# Response of a code-density calibration to changed conditions

A time-to-digital converter behind a single-photon avalanche diode resolves one clock period $T$ with a fine interpolator of $M$ = 64 bins. To calibrate it, $N$ = 100000 hits that are independent of the clock are sorted into the bins. The bin counts estimate the bin widths. **How do the statistical errors of the estimated nonlinearities respond when one condition of this calibration is changed?**

## Premises and conventions

- The hits are independent and uniformly distributed over $T$. Every hit is recorded in one bin.
- In the reference case all bins are equally wide, and $M$ is even.
- One LSB is the mean bin width, $T/M$. The model takes an assumed period of 2 ns, so one LSB is 31.2 ps.
- With $n_j$ hits in bin $j$, the estimated differential nonlinearity (DNL) in LSB is
$$D_j=\frac{M n_j}{N}-1 .$$
- The estimated integral nonlinearity (INL) at the upper edge of bin $k$ is
$$I_k=\sum_{j=1}^{k}D_j=\frac{M S_k}{N}-k,\qquad S_k=\sum_{j=1}^{k}n_j .$$
Because $S_M=N$, both endpoints are fixed: $I_0=I_M=0$.
- A standard deviation describes the scatter of one quantity, at one code, over repeated calibrations. It is not the expected largest error along the whole curve.

## The reference result

A hit falls in a given bin with probability $1/M$. The count $n_j$ is therefore binomial with variance $N(1/M)(1-1/M)$. Multiplying by $(M/N)^2$ gives
$$\sigma_D=\sqrt{\frac{M-1}{N}} .$$

The cumulative count $S_k$ is also binomial, with probability $k/M$. The same scaling gives
$$\sigma_I(k)=\sqrt{\frac{k(M-k)}{N}} .$$

The product $k(M-k)$ is largest at $k=M/2$, so the largest pointwise value is
$$\sigma_{I,\max}=\frac{M}{2\sqrt N} .$$

The fixed total also links the bins: a hit in one bin is missing from the others. The covariance of two different DNL estimates is $-1/N$. Summing $k$ variances and $k(k-1)$ covariances gives
$$\frac{k(M-1)-k(k-1)}{N}=\frac{k(M-k)}{N},$$
in agreement with the direct route.

For the reference calibration, $\sigma_D$ is 0.0251 LSB, or 0.784 ps. At mid-range, $\sigma_{I,\max}$ is 0.101 LSB, or 3.16 ps.

## Change 1: four times as many hits

**Question.** The number of hits rises to 400000. What happens to the two errors?

**Reasoning.** Independent hits make the scatter of a count grow as the square root of the number of hits, while the count itself grows in proportion to that number. The relative scatter falls as $1/\sqrt N$. Four times the hits should halve both errors and leave the largest INL error at mid-range.

**Calculation.** Both formulas contain $N$ as $1/\sqrt N$. The DNL error becomes 0.0125 LSB and the mid-range INL error 0.0506 LSB. Both are half their reference values.

## Change 2: twice as many bins in the same period

**Question.** The interpolator is divided into 128 equal bins, with $T$ and $N$ unchanged. Does the calibration become better or worse?

**Reasoning.** The answer depends on the unit. Each bin receives half as many hits on average, so its relative width error rises by nearly $\sqrt2$. The bin is also half as wide, so its error in picoseconds falls by nearly the same factor.

The mid-range edge behaves differently. Its estimated time is $T$ multiplied by the fraction of hits in the first half of the period. Further subdivision of that half does not change this fraction. The error in picoseconds should stay the same, and its value in LSB should double because the LSB is halved.

**Calculation.** The DNL error in LSB changes by the factor
$$\sqrt{\frac{2M-1}{M-1}},$$
which is 1.42. It becomes 0.0356 LSB, or 0.557 ps. In time units it has fallen.

The mid-range INL error becomes 0.202 LSB. In time units,
$$\frac{T}{M}\,\frac{M}{2\sqrt N}=\frac{T}{2\sqrt N},$$
from which $M$ has cancelled. The value remains 3.16 ps.

To keep the mid-range error at its former value *in LSB*, the doubled bin number would require four times the hits, since $M/\sqrt N$ must stay constant.

## Change 3: division by the expected total

**Question.** The run now has a fixed duration, and hits arrive as a Poisson process with a known mean total $N$ = 100000. The evaluation divides by this mean instead of the recorded total. What happens to the errors?

**Reasoning.** A run with too many hits now makes the bins look too wide on average. In a single bin this common excess adds little to the bin's own scatter. In the INL it accumulates from code to code, and nothing forces the curve back to zero at the upper end. The largest error should therefore grow and move from mid-range to the last code.

**Calculation.** The bin counts are now independent Poisson variables with mean and variance $N/M$. Scaling by $M/N$ gives
$$\sigma_D'=\sqrt{\frac{M}{N}},\qquad \sigma_I'(k)=\sqrt{\frac{kM}{N}} .$$

The DNL error rises by 0.791 percent, to 0.0253 LSB. At mid-range the INL error rises by $\sqrt2$, to 0.143 LSB. At $k=M$ it reaches
$$\sigma_I'(M)=\frac{M}{\sqrt N},$$
or 0.202 LSB, which is twice the former maximum. Division by the recorded total removes this endpoint error.

Where along the code range does the choice of divisor matter most? The plot shows the pointwise INL error for both divisors, with $M$ = 64 bins and $N$ = 100000 hits, a fixed total in the reference case and a mean total in the Poisson case. The curves nearly coincide at the first codes and then separate: with the recorded total the error returns to zero at the last code, while with the expected total it keeps rising and the gap is widest there.

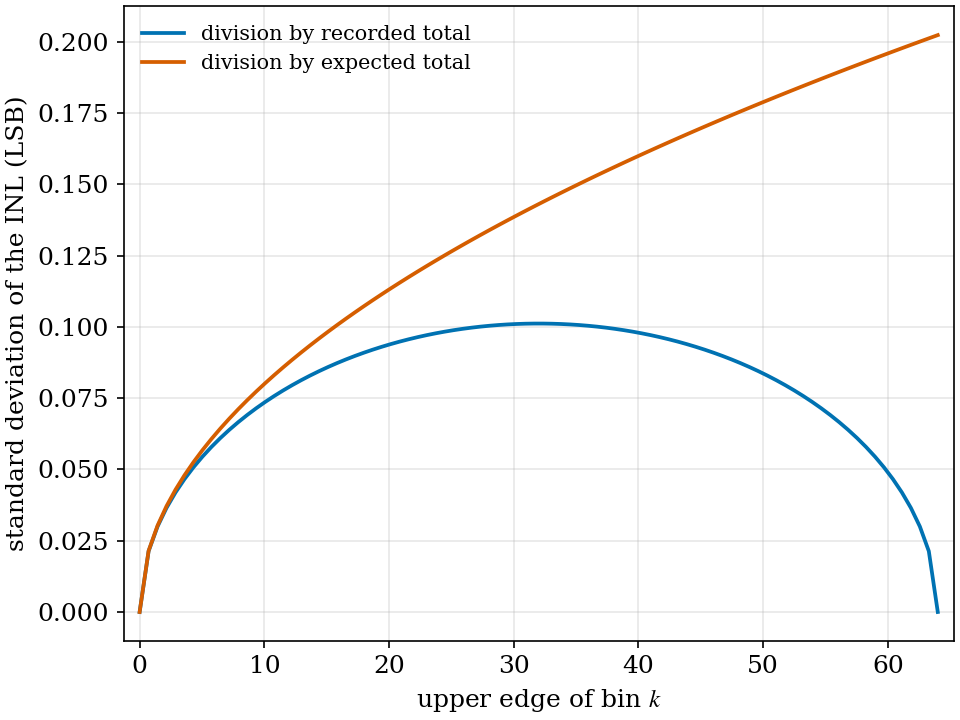

## Change 4: one bin of double width

**Question.** One bin is 2 LSB wide. The other bins share the rest of the period, while $M$, $T$ and $N$ stay the same, and the recorded total is again the divisor. How well is the wide bin measured, and can the largest INL error increase?

**Reasoning.** The wide bin collects twice the reference number of hits on average. Its absolute width error should rise by nearly $\sqrt2$, while its error relative to its own width should fall by nearly $\sqrt2$. An INL error depends on the fraction of hits below an edge. Moving the edges cannot make the scatter of that fraction larger than it is for an even split.

**Calculation.** For a bin of true width $w$ in LSB, the hit probability is $w/M$. The error of its estimated DNL about the true value is
$$\sigma_D(w)=\sqrt{\frac{w(M-w)}{N}} .$$

For $w=2$ this is 0.0352 LSB, larger than the reference value by the factor 1.40. Relative to the bin's own width, the error is 1.76 percent, compared with 2.51 percent for a reference bin.

An edge at true position $x$ in LSB has the INL error
$$\sigma_I(x)=\sqrt{\frac{x(M-x)}{N}}\le\frac{M}{2\sqrt N} .$$
The bound of 0.101 LSB is unchanged. It is reached if an edge lies at the middle of the period.

## Summary of the responses

The factors compare errors in LSB with the reference calibration.

| Changed condition | DNL error | Largest pointwise INL error |
|---|---|---|
| Four times the hits | 1/2 | 1/2, at mid-range |
| Twice the bins, same period | 1.42 | 2, at mid-range |
| Division by the expected total | 1.01 | 2, at the last code |
| One bin of 2 LSB | 1.40 for that bin | at most 1 |